Target coverage at maximum gettering by the collector

1. Question and conventions

A hafnium target of area At is sputtered in argon with some nitrogen added. The sputtered material lands on a collector of area Ac, which comprises the wafers and the shields together. The sought quantity is the target coverage at which the collector takes up nitrogen gas at the highest rate.

The symbols are as follows.

a = Ac/At, the area ratio.
j, the number of ions striking the target per unit area and time.
F, the number of N₂ molecules striking unit area per unit time.
α, the probability that an N₂ molecule striking metallic hafnium reacts with it.
θt and θc, the fractions of the target and collector surfaces that are nitrided. The fractions 1 − θt and 1 − θc are metallic.
Ym, the number of Hf atoms sputtered per ion from the metallic part of the target.
Yc, the number of HfN formula units sputtered per ion from the nitrided part.
Qc, the number of N₂ molecules taken from the gas by the whole collector per unit time.

Nitrogen that reaches the collector as sputtered nitride is not gas uptake and is not counted in Qc. An asterisk marks values at the maximum of Qc.

2. Premises

(i) The fluxes j and F are uniform. F and α have the same values at the target and at the collector.

(ii) Nitrogen gas reacts with metallic area and not with nitrided area. The compound is 1:1, so one N₂ molecule supplies two N atoms and turns two metallic sites into two nitrided sites.

(iii) Sputtering a formula unit from the nitrided target exposes a metallic site. Sputtering a metal atom exposes another metallic site.

(iv) All sputtered material reaches the collector, spreads evenly over it and stays there. The ions are argon ions and bring no nitrogen into the target.

(v) An Hf atom that lands on a nitrided collector site makes it metallic. A formula unit of HfN that lands on a metallic site makes it nitrided. Material that lands on a site of its own kind leaves the coverage unchanged.

(vi) The partial pressure of nitrogen is controlled, so that F is held fixed while the surfaces reach their steady state. The quantities a, j, F, α, Ym and Yc are positive, and j, α, Ym and Yc do not change when F is varied.

3. Balance at the target

Let n be the number of surface sites per unit area. Gas creates nitrided sites on the metallic part at the rate 2αF(1 − θt) per unit area. Sputtering removes them at the rate jYcθt. Hence

n dθt/dt = 2αF(1 − θt) − jYcθt. (1)

The right side is linear in θt with the negative coefficient −(2αF + jYc). The coverage therefore relaxes to the single value at which the right side vanishes:

2αF(1 − θt) = jYcθt. (2)

It is convenient to use the ratio of nitrided to metallic target area,

u = θt/(1 − θt) = 2αF/(jYc). (3)

The inverse relations are θt = u/(1 + u) and 1 − θt = 1/(1 + u). As F runs from zero to infinity, u does the same, and θt rises steadily from 0 to 1. A maximum with respect to u is therefore also a maximum with respect to F and to θt.

4. Balance at the collector

The target emits jYm(1 − θt)At metal atoms and jYcθtAt formula units per unit time. Division by Ac = aAt gives the arrival rates per unit collector area. By premises (ii) and (v),

n dθc/dt = 2αF(1 − θc) + (jYcθt/a)(1 − θc) − (jYm(1 − θt)/a)θc. (4)

With θt steady, this equation is linear in θc with a negative coefficient, so θc also relaxes to a single steady value. Setting the right side to zero and multiplying by a/j gives

[2αFa/j + Ycθt](1 − θc) = Ym(1 − θt)θc. (5)

Equation (3) gives 2αF/j = Ycu. Inserting this and the expressions for θt and 1 − θt, then multiplying by 1 + u, yields

Ycu[a(1 + u) + 1](1 − θc) = Ymθc. (6)

Writing θc = 1 − (1 − θc) on the right and collecting the terms in 1 − θc gives

1 − θc = Ym/{Ym + Ycu[a(1 + u) + 1]}. (7)

The coverage θc also gives the composition of the growing film. Adding Ycθtθc to both sides of (5) produces

(2αFa/j)(1 − θc) + Ycθt = θc[Ym(1 − θt) + Ycθt]. (8)

The left side is the total nitrogen arriving and staying on the collector, in atoms per ion. The bracket on the right is the total hafnium arriving, in the same measure. The N/Hf ratio of the growing film is therefore θc.

5. Gas uptake as a function of target coverage

Molecules strike the metallic part of the collector, of area Ac(1 − θc), and react with probability α. Therefore

Qc = αF Ac(1 − θc) = (jAt/2) aYcu(1 − θc), (9)

where (3) and Ac = aAt were used. Inserting (7) and dividing numerator and denominator by u gives

Qc = (jAt/2) aYmYc/D(u), (10)

D(u) = (a + 1)Yc + Ym/u + aYcu. (11)

The term Ym/u is large when little nitrogen is supplied. The term aYcu is large when the target is mostly nitrided and emits little metal to bury the nitrided collector surface. Both limits, u → 0 and u → ∞, make D infinite and Qc zero.

6. The maximum

The numerator in (10) does not depend on u, so Qc is largest where D is smallest. Completing the square in the two terms that vary gives

Ym/u + aYcu = [√(Ym/u) − √(aYcu)]² + 2√(aYcYm). (12)

The square is never negative and vanishes at one positive value of u,

u* = √(Ym/(aYc)). (13)

This is therefore the single global maximum of Qc. With θt = u/(1 + u) = 1/(1 + 1/u), the target coverage there is

θt* = 1/(1 + √(aYc/Ym)). (14)

The smallest denominator is D* = (a + 1)Yc + 2√(aYcYm), and the maximum uptake is

Qc* = (jAt/2) aYmYc/[(a + 1)Yc + 2√(aYcYm)]. (15)

Equations (14) and (15) are the result. The factor 1/2 in (15) converts nitrogen atoms into N₂ molecules.

7. Consequences

Gas flux. Equations (3) and (13) give the N₂ flux at the maximum:

F* = jYcu*/(2α) = (j/(2α))√(YmYc/a). (16)

The sticking probability sets the flux needed to reach the maximum, but cancels from θt* and Qc*.

Film composition. Put s = √(aYc/Ym), so that u* = 1/s and Yc/Ym = s²/a. Equation (6) then gives

θc*/(1 − θc*) = (s²/a)(1/s)[a + a/s + 1] = 1 + (1 + 1/a)s. (17)

Hence

θc* = 1 − 1/[2 + (1 + 1/a)s]. (18)

The N/Hf ratio at maximum gas uptake lies between 1/2 and 1. The maximum thus belongs to a film short of nitrogen relative to HfN.

Collector area. Dividing numerator and denominator of (15) by aYc gives

Qc* = (jAt/2)Ym/[1 + 1/a + 2√(Ym/(aYc))]. (19)

At fixed j, At, Ym and Yc, a larger collector raises Qc* and lowers θt*. As a → ∞, Qc* approaches jAtYm/2, which is one nitrogen atom for each hafnium atom emitted by a fully metallic target. Shields that receive film belong in Ac for this reason: they change both the coverage and the uptake at the maximum.

Detuning. For u = ru*, the varying terms of D become √(aYcYm)(r + 1/r). Therefore

Qc/Qc* = [(a + 1)Yc + 2√(aYcYm)]/[(a + 1)Yc + (r + 1/r)√(aYcYm)]. (20)

At fixed gas temperature, r is also the ratio of the partial pressure to its value at the maximum. Multiplying or dividing that pressure by the same factor lowers the uptake equally.

Target uptake. The target takes up Qt = αFAt(1 − θt) = jAtYcθt/2 molecules per unit time, by (2). This rises with θt throughout. At θt*, where Qc is stationary, the sum Qc + Qt is therefore still rising, and the greatest combined uptake lies at a higher target coverage.

8. Numerical illustration: HfN in a wide batch chamber

The target area is 300 cm². The wafers present 1800 cm² and the shields 4200 cm², so Ac = 6000 cm² and a = 20. A current of 3 A of singly charged argon ions reaches the target, which gives j = 6.24 × 10¹⁶ ions per cm² and second. The model yields are assumed to be Ym = 0.8 and Yc = 0.2, and the sticking probability is assumed to be α = 0.5.

Equation (14) gives

θt* = 0.309.

Equation (15) gives

Qc* = 3.85 × 10¹⁸ N₂ molecules per second.

One sccm is taken here as one cm³ of ideal gas per minute at 273.15 K and 1 atm. In this unit the collector takes up 8.60 sccm, and the target takes up a further 1.29 sccm. Since the collector flux is uniform, the wafers receive the fraction Aw/Ac = 0.300 of the collector uptake, where Aw is the wafer area, and the shields take the rest.

The collector uptake climbs steeply to its maximum at θt* = 0.309 and falls more gradually beyond it, while the sum Qc + Qt peaks at a somewhat higher target coverage. The curves give the collector uptake, the target uptake and their sum against θt, with the ion current fixed at 3 A, a = 20, Ym = 0.8 and Yc = 0.2.

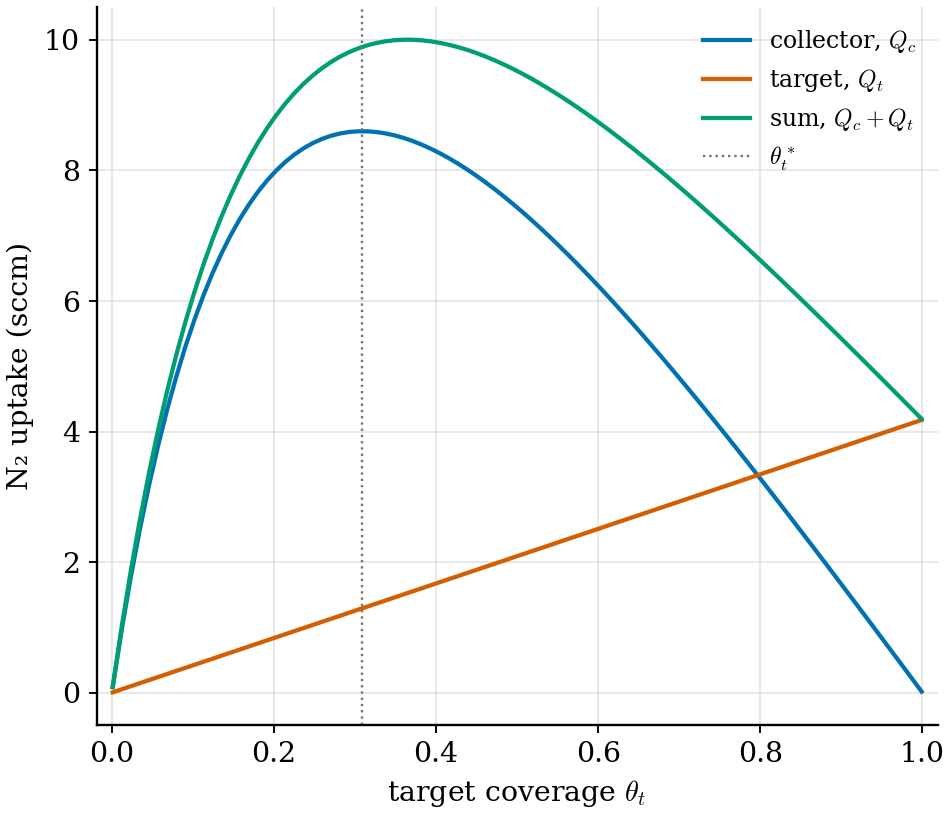

Equation (18) gives an N/Hf ratio of 0.770 in the growing film. For an ideal gas in thermal equilibrium at temperature T, the Hertz–Knudsen relation is p = F√(2πmkT), with m the molecular mass and k the Boltzmann constant. At 300 K and m = 28.014 amu, equation (16) corresponds to a nitrogen partial pressure of 0.00194 Pa. At half or twice this pressure, equation (20) gives an uptake of 0.897 Qc*.

The uptake can also be stated as a thickness of dense HfN containing the same nitrogen. The rock-salt cell holds four formula units in a cube of edge L = 4.524 Å (compiled room-temperature value, Seo 2004). The equivalent thickness rate is

(2Qc*/Ac)(L³/4) = 0.297 nm/s.

This rate counts the nitrogen taken from the gas at the collector. The nitrogen carried over in sputtered nitride comes in addition. The uptake, coverages, pressure and thickness rate are results of the model with the assumed yields and sticking probability.